## Vernier laser: the assumption of equally spaced ring lines

**Question.** A laser contains two silicon nitride rings with free spectral ranges $F_1=$ 50 GHz and $F_2=$ 51 GHz. Without dispersion, its Vernier range is $V=F_1F_2/D$ and its tuning leverage is $F_2/D$, where $D=F_2-F_1>0$. Find the first correction to each when group-velocity dispersion is admitted.

**Premises.** Both rings have the same propagation constant $\beta(\omega)$ and differ in circumference $L_i$. One line of each ring coincides at $\nu_0$, where the laser starts. The laser moves to the coincidence nearest its previous line. $F_1/D$ is an integer. Frequencies $\nu$ are measured from $\nu_0$, and $F_i=1/(\beta_1L_i)$ is the local free spectral range, with $\beta_1=d\beta/d\omega=n_g/c$ and $\beta_2=d^2\beta/d\omega^2$ at $\nu_0$.

### 1. Where the assumption enters (3 points)

Resonance $m$ of ring $i$, counted from $\nu_0$, satisfies

$$\left[2\pi\beta_1\nu+\tfrac12\beta_2(2\pi\nu)^2\right]L_i=2\pi m ,$$

with $\beta$ kept to second order. Dividing by $2\pi\beta_1L_i$ gives

$$\nu+\kappa\nu^2=mF_i,\qquad \kappa=\frac{\pi\beta_2}{\beta_1}.$$

Equal spacing, $\nu=mF_i$, is the assumption $\kappa=0$. To first order in $\kappa$, the solution that vanishes with $y$ is

$$\nu(y)=y-\kappa y^2,\qquad y=mF_i .$$

### 2. Corrected range (3 points)

Lines coincide when $m_1F_1=m_2F_2$, since both rings share the function $\nu(y)$. The integers $F_1/D$ and $F_2/D$ are consecutive, hence coprime. The first coincidence above $\nu_0$ therefore has $m_1=F_2/D=$ 51 and $m_2=F_1/D=$ 50, so $y=V$. Dispersion preserves the coincidence but moves it:

$$V'=V-\kappa V^2 .$$

### 3. Corrected leverage (2 points)

A phase shifter in ring 1 adds a frequency-independent phase, so that $y=(m+p)F_1$ there. The lines $m=1$ of both rings coincide when $(1+p)F_1=F_2$, or $pF_1=D$. The original line of ring 1 has then moved by $s=D-\kappa D^2$, and the laser hops by $h=F_2-\kappa F_2^2$. To first order,

$$\frac hs=\frac{F_2}{D}\left[1-\kappa(F_2-D)\right]=\frac{F_2}{D}\,(1-\kappa F_1).$$

### 4. Size of the corrections (2 points)

Take an assumed group index $n_g=$ 2 and an assumed dispersion $\beta_2=$ 0.1 ps²/m. The results below belong to this model.

| Quantity | Without dispersion | Relative correction |
|---|---|---|
| Range | 2.55 THz | $-\kappa V=$ −1.20 × 10⁻⁴ |
| Leverage | 51 | $-\kappa F_1=$ −2.35 × 10⁻⁶ |

The upward range shrinks by $\kappa V^2=$ 0.306 GHz, to 2.54969 THz. The next term of the expansion, $+2\kappa^2V^3$, contributes 73.5 kHz.

The relative correction to the leverage is smaller than that to the range by the factor $V/F_1=F_2/D$: the range accumulates dispersion over the whole Vernier period, the leverage over one ring spacing. Reversing the sign of $\beta_2$ reverses both first-order corrections.

Both curves are nearly flat out to one ring spacing $F_2$, where the shift is only 122 kHz in magnitude, and bend away from zero to reach 0.306 GHz at $V$. They show the first-order shift $\nu-y=-\kappa y^2$ of the ring lines from equal spacing, for $n_g=$ 2 and $\beta_2=\pm$0.1 ps²/m.

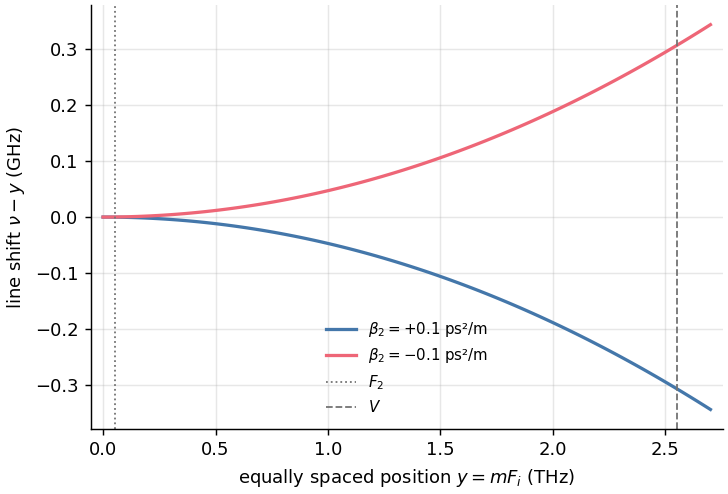

**Answer:** $V'=V(1-\kappa V)$ and $h/s=(F_2/D)(1-\kappa F_1)$, with $\kappa=\pi\beta_2/\beta_1$.